\section{Closure of periodic pores by diffusion along a bonded interface}

\subsection{Statement and conventions}

Two metal grains meet on a plane bond interface, which is a grain boundary. The interface carries equal, empty, lens-shaped pores whose neighbouring centres lie $2b$ apart. Each pore is assigned a circular cell of radius $b$, and by symmetry between cells no matter crosses the cell rim. The pore meets the boundary on a circle of radius $a<b$, and
\begin{equation}
q=\left(\frac{a}{b}\right)^{2}
\label{eq:q}
\end{equation}
is the fraction of the cell area that the pore occupies.

A load presses the grains together. Its mean pressure $P$ is the total normal force on a cell, taken on a plane far from the interface, divided by $\pi b^{2}$. Pressure counts positive in compression. The boundary has diffusivity $D_b$ and width $\delta$, the atomic volume is $\Omega$, and the temperature is $T$. These quantities enter through the combination
\begin{equation}
M=\frac{D_b\,\delta\,\Omega}{k_{\mathrm B}T}.
\label{eq:M}
\end{equation}

Surface diffusion is taken to be so fast that the chemical potential is uniform over the pore surface. With an isotropic surface energy $\gamma_s$, the surface then has uniform curvature, and the pore consists of two equal spherical caps of radius $R$. Let $\psi$ be the angle between a cap and the boundary plane at the pore edge, measured inside the pore. Then $a=R\sin\psi$, and the capillary stress is
\begin{equation}
s=\frac{2\gamma_s}{R}=\frac{2\gamma_s\sin\psi}{a}.
\label{eq:s}
\end{equation}

The result to be derived is the rate at which the pore volume $V$ shrinks,
\begin{equation}
-\frac{dV}{dt}=\frac{4\pi D_b\,\delta\,\Omega\,(P+s)}{k_{\mathrm B}T\,G(q)},
\label{eq:result}
\end{equation}
with
\begin{equation}
G(q)=\ln\frac1q-\frac{(3-q)(1-q)}{2}.
\label{eq:G}
\end{equation}

The sign of the rate follows from the sign of $G$. Differentiation gives
\begin{equation}
\frac{dG}{dq}=-\frac1q+2-q=-\frac{(1-q)^2}{q}.
\label{eq:dG}
\end{equation}
This is negative for $0<q<1$, and $G(1)=0$. Hence $G>0$ for $0<q<1$. The pore shrinks if $P>-s$, keeps its volume if $P=-s$, and grows if $P<-s$.

\subsection{Kinematics used by both derivations}

The grains are rigid. Let $w$ be the speed at which they approach each other, so that a cell of height $H$ has $dH/dt=-w$. The solid volume in the cell, $\pi b^2H-V$, is conserved, and therefore
\begin{equation}
-\frac{dV}{dt}=\pi b^{2}w.
\label{eq:volume}
\end{equation}

Let $\mathbf J$ be the volume of matter that crosses unit length of a line in the boundary per unit time. The approach of the grains removes a thickness $w$ per unit time from the whole area of boundary, and this matter must flow away within the boundary:
\begin{equation}
\nabla\cdot\mathbf J=w,\qquad a<r<b.
\label{eq:continuity}
\end{equation}

For a radial flux $J(r)$, positive outwards, this reads $d(rJ)/dr=wr$. The condition $J(b)=0$ fixes the constant of integration, so that
\begin{equation}
J(r)=-\frac{w\,(b^{2}-r^{2})}{2r}.
\label{eq:J}
\end{equation}
The flux is directed towards the pore when $w>0$. The matter that enters the pore through its edge per unit time is
\begin{equation}
-2\pi a\,J(a)=\pi w\,(b^{2}-a^{2})=(1-q)\,\pi b^2w .
\label{eq:inflow}
\end{equation}
The remaining part of \eqref{eq:volume}, $\pi a^2w=q\,\pi b^2w$, is the volume lost because the two pore faces move towards each other with their grains. Both parts belong to $-dV/dt$.

\subsection{First derivation: pressure field and balance of forces}

\paragraph{Transport law.} An atom in the boundary under normal pressure $p$ has the chemical potential $\mu=\mu_0+\Omega p$, where $\mu_0$ refers to a stress-free solid with a flat surface. The linear diffusion law for the volume flux is
\begin{equation}
\mathbf J=-\frac{D_b\delta}{k_{\mathrm B}T}\nabla\mu=-M\,\nabla p .
\label{eq:flux}
\end{equation}
Insertion into \eqref{eq:continuity} gives the Poisson equation $\nabla^2p=-w/M$ on the ring $a<r<b$.

\paragraph{Condition at the pore edge.} Let matter be added to a cap so that the surface advances into the pore by a distance $\eta$. Each element $dA$ of its area then changes by $-(2/R)\,\eta\,dA$. The surface energy falls by $2\gamma_s/R=s$ per unit volume added. An atom at the pore surface therefore has
\begin{equation}
\mu=\mu_0-\Omega s .
\label{eq:musurface}
\end{equation}
Local equilibrium at the edge makes the chemical potentials of surface and boundary equal, which gives
\begin{equation}
p(a)=-s .
\label{eq:edge}
\end{equation}
The boundary is in tension at the pore edge.

\paragraph{Pressure field.} The edge value is the same all round the pore, and the normal derivative vanishes on the rim. The Poisson equation with these conditions has a unique solution, which depends on $r$ alone. From \eqref{eq:J} and \eqref{eq:flux},
\begin{equation}
\frac{dp}{dr}=\frac{w}{2M}\left(\frac{b^{2}}{r}-r\right).
\label{eq:gradient}
\end{equation}
Integration from the edge gives
\begin{equation}
p(r)=-s+\frac{w}{2M}\left[b^{2}\ln\frac ra-\frac{r^{2}-a^{2}}{2}\right].
\label{eq:p}
\end{equation}

\paragraph{Forces on one grain.} The speed $w$ is still unknown, and the balance of forces on the upper grain determines it. Cut the cell along a plane immediately above the boundary. Two forces act across the cut.

The first is carried by the solid and equals $\int_a^b p\,2\pi r\,dr$ in compression. The second is carried by the pore surface, which crosses the cut along a circle of length $2\pi a$. The surface tension acts along the cap, and its component normal to the boundary is $\gamma_s\sin\psi$ per unit length. It pulls the upper grain towards the lower one. By \eqref{eq:s} the total pull is
\begin{equation}
2\pi a\,\gamma_s\sin\psi=\pi a^{2}s .
\label{eq:line}
\end{equation}
The pore is empty, so no gas pressure acts. The sum of the compressive forces equals the applied load:
\begin{equation}
\pi b^{2}P=\int_a^b p(r)\,2\pi r\,dr-\pi a^{2}s .
\label{eq:balance}
\end{equation}

\paragraph{Integration.} The constant part of \eqref{eq:p} contributes $-\pi(b^2-a^2)s$ to the integral. Together with the pull of the surface this makes
\begin{equation}
-\pi(b^{2}-a^{2})s-\pi a^{2}s=-\pi b^{2}s .
\label{eq:sums}
\end{equation}
The capillary stress thus acts on the whole cell area: the boundary supplies the fraction $1-q$ and the pore surface the fraction $q$.

The variable part of \eqref{eq:p} needs two integrals,
\begin{align}
\int_a^b r\ln\frac ra\,dr&=\frac{b^{2}}{4}\ln\frac1q-\frac{b^{2}(1-q)}{4},\label{eq:int1}\\
\int_a^b \frac{r\,(r^{2}-a^{2})}{2}\,dr&=\frac{(b^{2}-a^{2})^{2}}{8}=\frac{b^{4}(1-q)^{2}}{8}.\label{eq:int2}
\end{align}
Multiply the first by $b^2$, subtract the second, and multiply the difference by $2\pi w/(2M)=\pi w/M$. The variable part of the force is then
\begin{equation}
\frac{\pi b^{4}w}{4M}\left[\ln\frac1q-(1-q)-\frac{(1-q)^{2}}{2}\right]
=\frac{\pi b^{4}w}{4M}\,G(q),
\label{eq:variable}
\end{equation}
because $(1-q)+(1-q)^2/2=(1-q)(3-q)/2$.

\paragraph{Rate.} Equations \eqref{eq:balance}, \eqref{eq:sums} and \eqref{eq:variable} combine to
\begin{equation}
P+s=\frac{b^{2}w}{4M}\,G(q),
\qquad
w=\frac{4M\,(P+s)}{b^{2}\,G(q)} .
\label{eq:w}
\end{equation}
With \eqref{eq:volume} and \eqref{eq:M} this is \eqref{eq:result}.

\paragraph{Pressure in terms of the load.} Elimination of $w$ from \eqref{eq:p} gives
\begin{equation}
p(r)=-s+\frac{2(P+s)}{G(q)}\left[\ln\frac ra-\frac{r^{2}-a^{2}}{2b^{2}}\right].
\label{eq:pload}
\end{equation}
For $P>-s$ the pressure rises from the edge to the rim, where
\begin{equation}
p(b)=-s+(P+s)\,\frac{\ln(1/q)-(1-q)}{G(q)} .
\label{eq:rim}
\end{equation}
For $P=-s$ the pressure equals $-s$ everywhere in the boundary, and the flux vanishes.

\subsection{Second derivation: free energy and dissipation}

This derivation uses neither a pressure field in the boundary nor the balance of forces on a grain. It compares the free energy released by closure with the free energy dissipated by diffusion.

\paragraph{Energy of a pore.} Two spherical caps of radius $R$ and edge angle $\psi$ enclose the volume
\begin{equation}
V=\frac{2\pi R^{3}}{3}\,m,\qquad m=(1-\cos\psi)^{2}(2+\cos\psi)=2-3\cos\psi+\cos^{3}\psi .
\label{eq:V}
\end{equation}
Their joint area is $4\pi R^2(1-\cos\psi)$. The pore replaces an area $\pi a^2=\pi R^2\sin^2\psi$ of boundary with energy $\gamma_b$ per unit area. Relative to a cell without a pore, the interfacial energy is
\begin{equation}
E=4\pi R^{2}(1-\cos\psi)\,\gamma_s-\pi R^{2}\sin^{2}\!\psi\;\gamma_b .
\label{eq:E}
\end{equation}
At the edge the tensions are in equilibrium within the boundary plane, so that $\gamma_b=2\gamma_s\cos\psi$. With this relation,
\begin{equation}
E=2\pi R^{2}\gamma_s\left[2(1-\cos\psi)-\cos\psi\,(1-\cos^{2}\psi)\right]=2\pi R^{2}\gamma_s\,m .
\label{eq:E2}
\end{equation}
The angle $\psi$ is fixed by the two interfacial energies and stays constant while $R$ changes. Hence
\begin{equation}
\frac{dE}{dV}=\frac{dE/dR}{dV/dR}=\frac{4\pi R\,\gamma_s m}{2\pi R^{2}m}=\frac{2\gamma_s}{R}=s .
\label{eq:dEdV}
\end{equation}

\paragraph{Release of free energy.} The load does work at the rate $\pi b^2P\,w$. The cell keeps its lateral size, so lateral stresses do no work. The rigid grains store no elastic energy. By \eqref{eq:dEdV} and \eqref{eq:volume}, the free energy $\Phi$ of the pore, the boundary and the load changes at the rate
\begin{equation}
\frac{d\Phi}{dt}=-\pi b^{2}P\,w+s\,\frac{dV}{dt}=-\pi b^{2}(P+s)\,w .
\label{eq:release}
\end{equation}

\paragraph{Dissipation.} Diffusion in the boundary dissipates the product of the atomic flux $\mathbf J/\Omega$ and the force per atom $-\nabla\mu$. The linear diffusion law gives $-\nabla\mu=k_{\mathrm B}T\,\mathbf J/(D_b\delta)$. The dissipated power in a cell is
\begin{equation}
\Psi=\int\frac{|\mathbf J|^{2}}{M}\,dA ,
\label{eq:Psi}
\end{equation}
taken over the ring $a<r<b$. Fast surface diffusion is assigned zero dissipation.

\paragraph{Onsager's principle.} For isothermal processes with linear, symmetric relations between fluxes and forces, the actual rates minimise
\begin{equation}
\mathcal R=\tfrac12\Psi+\frac{d\Phi}{dt}
\label{eq:R}
\end{equation}
among all rates that satisfy the conservation laws. Here the trial quantities are $w$ and the flux field $\mathbf J$, subject to \eqref{eq:continuity} and to zero flux across the rim.

First hold $w$ fixed. Every admissible flux can be written as $\mathbf J=J(r)\,\hat{\mathbf r}+\mathbf K$, with $J(r)$ from \eqref{eq:J}. The added field satisfies $\nabla\cdot\mathbf K=0$ and does not cross the rim. The divergence theorem, applied between a circle of radius $r$ and the rim, shows that the net flow of $\mathbf K$ through each such circle is zero. The mixed term in $\Psi$ therefore vanishes:
\begin{equation}
\frac2M\int_a^b J(r)\left[\int_0^{2\pi}K_r\,r\,d\theta\right]dr=0 .
\label{eq:mixed}
\end{equation}
What remains of $\mathbf K$ is the non-negative term $\int|\mathbf K|^2dA/M$. The minimum lies at $\mathbf K=0$, and the flux is radial.

\paragraph{Integration.} With \eqref{eq:J} the dissipation becomes
\begin{equation}
\Psi=\frac{\pi w^{2}}{2M}\int_a^b\frac{(b^{2}-r^{2})^{2}}{r}\,dr .
\label{eq:Psi2}
\end{equation}
Expansion of the square gives
\begin{align}
\int_a^b\left(\frac{b^{4}}{r}-2b^{2}r+r^{3}\right)dr
&=\frac{b^{4}}{2}\ln\frac1q-b^{4}(1-q)+\frac{b^{4}(1-q^{2})}{4}\notag\\
&=\frac{b^{4}}{2}\left[\ln\frac1q-\frac{(1-q)(3-q)}{2}\right].
\label{eq:int3}
\end{align}
The second line uses $2(1-q)-(1-q)(1+q)/2=(1-q)(3-q)/2$. Thus
\begin{equation}
\Psi=\frac{\pi b^{4}w^{2}}{4M}\,G(q).
\label{eq:Psi3}
\end{equation}

\paragraph{Rate.} The function to be minimised over $w$ is now
\begin{equation}
\mathcal R(w)=\frac{\pi b^{4}G(q)}{8M}\,w^{2}-\pi b^{2}(P+s)\,w .
\label{eq:Rw}
\end{equation}
Since $G>0$, it has a single minimum, at which
\begin{equation}
\frac{\pi b^{4}G(q)}{4M}\,w=\pi b^{2}(P+s),
\qquad
w=\frac{4M(P+s)}{b^{2}G(q)} .
\label{eq:w2}
\end{equation}
Multiplication by $\pi b^2$ gives \eqref{eq:result} again. At the minimum, $\Psi=-d\Phi/dt$: the diffusing matter dissipates the free energy that closure releases.

\subsection{Time to closure}

The rate \eqref{eq:result} holds at each instant while $a$ decreases. Let $b$, $P$, $T$ and $\psi$ stay constant. From \eqref{eq:V} and $R=a/\sin\psi$,
\begin{equation}
V=\nu a^{3},\qquad \nu=\frac{2\pi\,(1-\cos\psi)^{2}(2+\cos\psi)}{3\sin^{3}\psi}.
\label{eq:nu}
\end{equation}
Write $s=\Gamma/a$ with $\Gamma=2\gamma_s\sin\psi$. Then \eqref{eq:result} becomes
\begin{equation}
-3\nu a^{2}\frac{da}{dt}=\frac{4\pi M\,(P+\Gamma/a)}{G(a^{2}/b^{2})} .
\label{eq:adot}
\end{equation}
With $x=a/b$, initial value $x_0$, and $\beta=Pb/\Gamma$, separation of variables gives the closure time
\begin{equation}
t_c=t_b\int_0^{x_0}\frac{x^{3}G(x^{2})}{1+\beta x}\,dx,
\qquad
t_b=\frac{3\nu b^{4}}{4\pi M\,\Gamma}.
\label{eq:tc}
\end{equation}
The integral converges at its lower end because $x^3\ln x\to0$.

Without load, $\beta=0$, and the integral is elementary. With $q_0=x_0^2$,
\begin{equation}
t_c^{(0)}=\frac{t_b\,q_0^{2}}{4}\left[\ln\frac1{q_0}-1+\frac{4q_0}{3}-\frac{q_0^{2}}{4}\right].
\label{eq:t0}
\end{equation}
For $P>0$ the denominator in \eqref{eq:tc} lies between $1$ and $1+\beta x_0$, which brackets the closure time under load:
\begin{equation}
\frac{t_c^{(0)}}{1+\beta x_0}<t_c<t_c^{(0)} .
\label{eq:bracket}
\end{equation}

\subsection{A model Cu--Cu interface during an anneal}

Take an anneal at 200 $^\circ$C, that is $T=$ 473 K, under a mean pressure $P=$ 10 MPa. The pores have the initial radius $a=$ 20 nm and the half-spacing $b=$ 100 nm, so that $q=$ 0.0400. The material parameters are assumed values of a model metal: surface energy $\gamma_s=$ 1.5 J/m$^2$, edge angle $\psi=$ 60$^\circ$, atomic volume $\Omega=$ 0.012 nm$^3$, and $D_b\delta=$ 10 nm$^3$/s at the anneal temperature. The numbers below are therefore results of the model and not measured properties of copper.

Equation \eqref{eq:s} gives a capillary stress $s=$ 130 MPa, which exceeds the applied pressure and supplies 92.9 per cent of the driving stress $P+s$. Equation \eqref{eq:G} gives $G=$ 1.80. The initial shrinkage rate from \eqref{eq:result} is 18.0 nm$^3$/s per pore, and the grains approach at $w=$ 0.572 pm/s. At the cell rim, \eqref{eq:rim} gives a compressive pressure of 45.9 MPa, while the pore edge is under a tension equal to $s$.

Elimination of $w$ from the pressure field gives \eqref{eq:pload}, which is plotted from the pore edge to the cell rim for mean pressures of 10, 50 and 100 MPa, with $a=$ 20 nm, $b=$ 100 nm and $s=$ 130 MPa held fixed. All three curves start at $-s$, rise most steeply at the pore edge, pass from tension into compression and level off at the rim. A larger load raises the pressure everywhere except at the edge, while the horizontal line marks the uniform pressure at $P=-s$, where the flux vanishes.

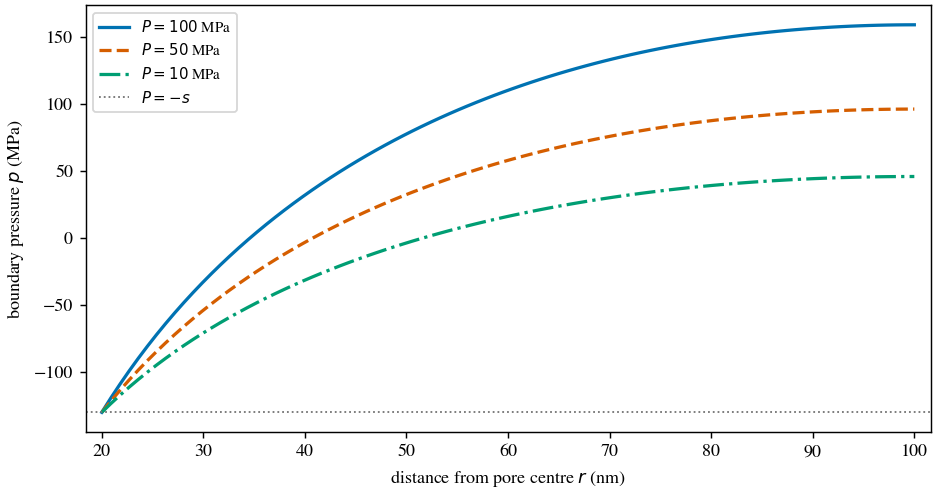

The closure time from \eqref{eq:tc} is 865 s. Without load, \eqref{eq:t0} gives 916 s.

\subsection{What each derivation assumes}

\paragraph{Shared premises.} Both derivations assume:
\begin{itemize}
\item a circular cell with no flux across its rim, in place of the polygonal cell of a periodic array;
\item rigid grains, so that the approach speed $w$ is uniform over the boundary;
\item conservation of solid volume;
\item a linear diffusion law with uniform $D_b\delta$ and $T$;
\item an empty pore with isotropic surface energy and a surface of uniform chemical potential;
\item no barrier to the removal of atoms from the boundary or to their attachment at the pore surface.
\end{itemize}

\paragraph{First derivation.} The pressure route further assumes that the chemical potential in the boundary is $\mu_0+\Omega p$, without a term for elastic energy, and that it is continuous at the pore edge. It treats $\gamma_s$ as a mechanical tension, so that the surface stress equals the surface energy. This premise enters through the pull $\pi a^2s$ in \eqref{eq:balance}. The route needs mechanical equilibrium of each grain. It does not use the boundary energy $\gamma_b$, and its steps hold for any prescribed edge angle between $0$ and $\pi/2$.

\paragraph{Second derivation.} The energy route further assumes Onsager's principle under the conditions stated with \eqref{eq:R}. It requires the equilibrium edge angle, $\gamma_b=2\gamma_s\cos\psi$, because this relation turns $dE/dV$ into $s$. It also requires that the load and the interfaces account for all the free energy that changes, and that boundary diffusion accounts for all the dissipation. It uses $\gamma_s$ as an energy per unit area.

\paragraph{Closure time.} Equation \eqref{eq:tc} adds the premises that $b$, $P$, $T$ and $\psi$ remain constant and that the continuum description is continued to $a=0$.